# Using the 1/N law behind direct RPA

Direct ring coupled-cluster doubles (drCCD) gives the direct-RPA correlation energy. It is also the limit of full CCD when each orbital carries $N\to\infty$ flavours, with the interaction scaled as $2/N$ and orbital energies fixed. Electrons have $N=2$; spin combined with six equivalent valleys would give $N=12$. Whether a ring calculation can be trusted at finite $N$ depends on the size of the corrections, and these can differ greatly between amplitude and energy. Here both are followed for a model atom with one filled $s$ orbital and an empty $p$ shell.

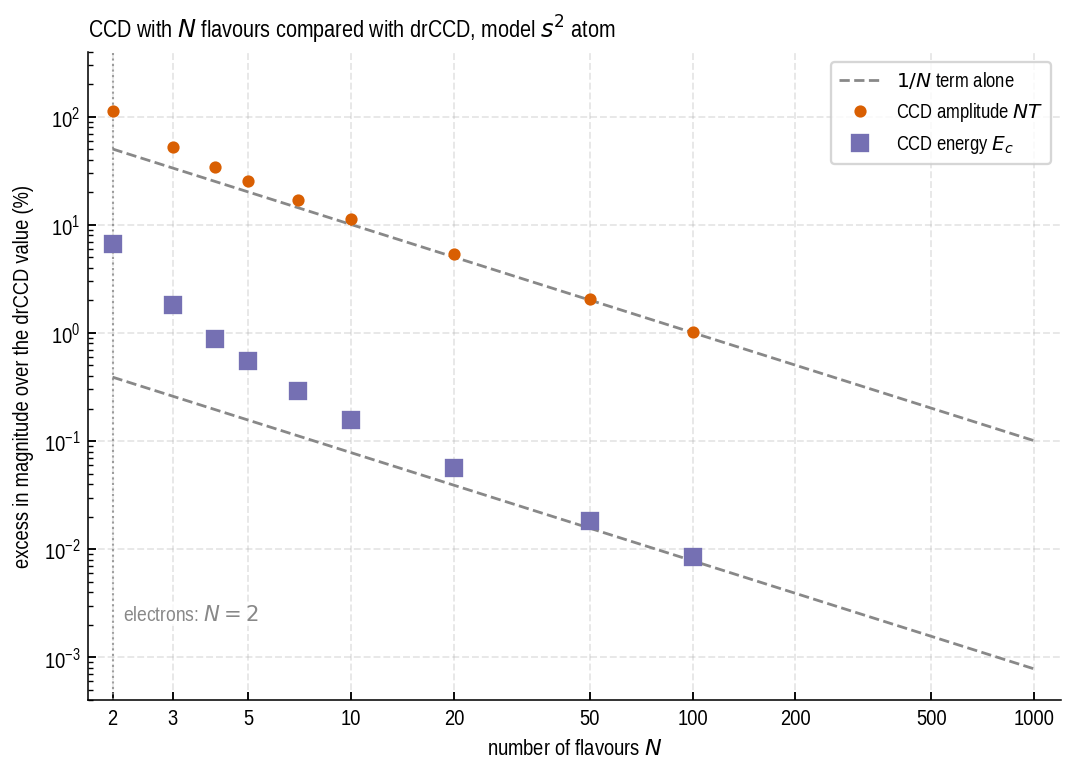

## Two prefactors, one expansion

The orange points settle onto a line that reads 1% at $N=100$, so the amplitude $NT$ grows by a factor of about $1+1/N$. With a single occupied orbital, exchange multiplies the energy by $1-1/N$. The two leading corrections nearly cancel, which puts the lower dashed line some two decades below the upper one. This cancellation depends on the chosen gap and orbital exponents; another system need not share it.

A small leading term lets the higher orders show. Let a single term stand for all of them and write the energy excess as

$$\delta_E(N)\approx\frac{c}{N}\left(1+\frac{N_*}{N}\right),\qquad c\approx0.78\%.$$

Fix $N_*$ where the higher orders together equal the first. There the square stands at twice the height of the dashed line below it, or 0.3 of a decade above. Find that square and take its $N$ as $N_*$.

The value can be tested at $N=20$, where the formula should return just under 0.06%, close to the square drawn there. For a case not plotted, take $N=12$ in the same atom: the result should be about 0.12%.

At $N=2$ the formula gives only about 2.3%, roughly a third of the plotted excess. A single term can no longer stand for the higher orders at the electrons' $N$, even though it works well at $N=20$.

## Carrying it to another system

Compute CCD at several large $N$ and at one $N$ near those of interest, then plot $N\delta_E$ against $1/N$. The large-$N$ points extrapolate to the intercept $c$, and the straight line from there to the remaining point has slope $cN_*$. In the atom, the doubled square served as that point. Keep the sign: if the amplitude correction were $0.7/N$ with the same exchange factor, $c$ would be $-30\%$, and the energy at $N=100$ would fall about 0.3% short of drCCD in magnitude. A logarithmic axis could not show that point.

Follow the amplitude as well. At $N=2$ the orange point lies above 100%, so the CCD amplitude is more than twice the drCCD one, while the exchange factor of one half brings the energies back to within 7%. Good agreement in the energy is therefore no licence to use the ring amplitudes for other properties.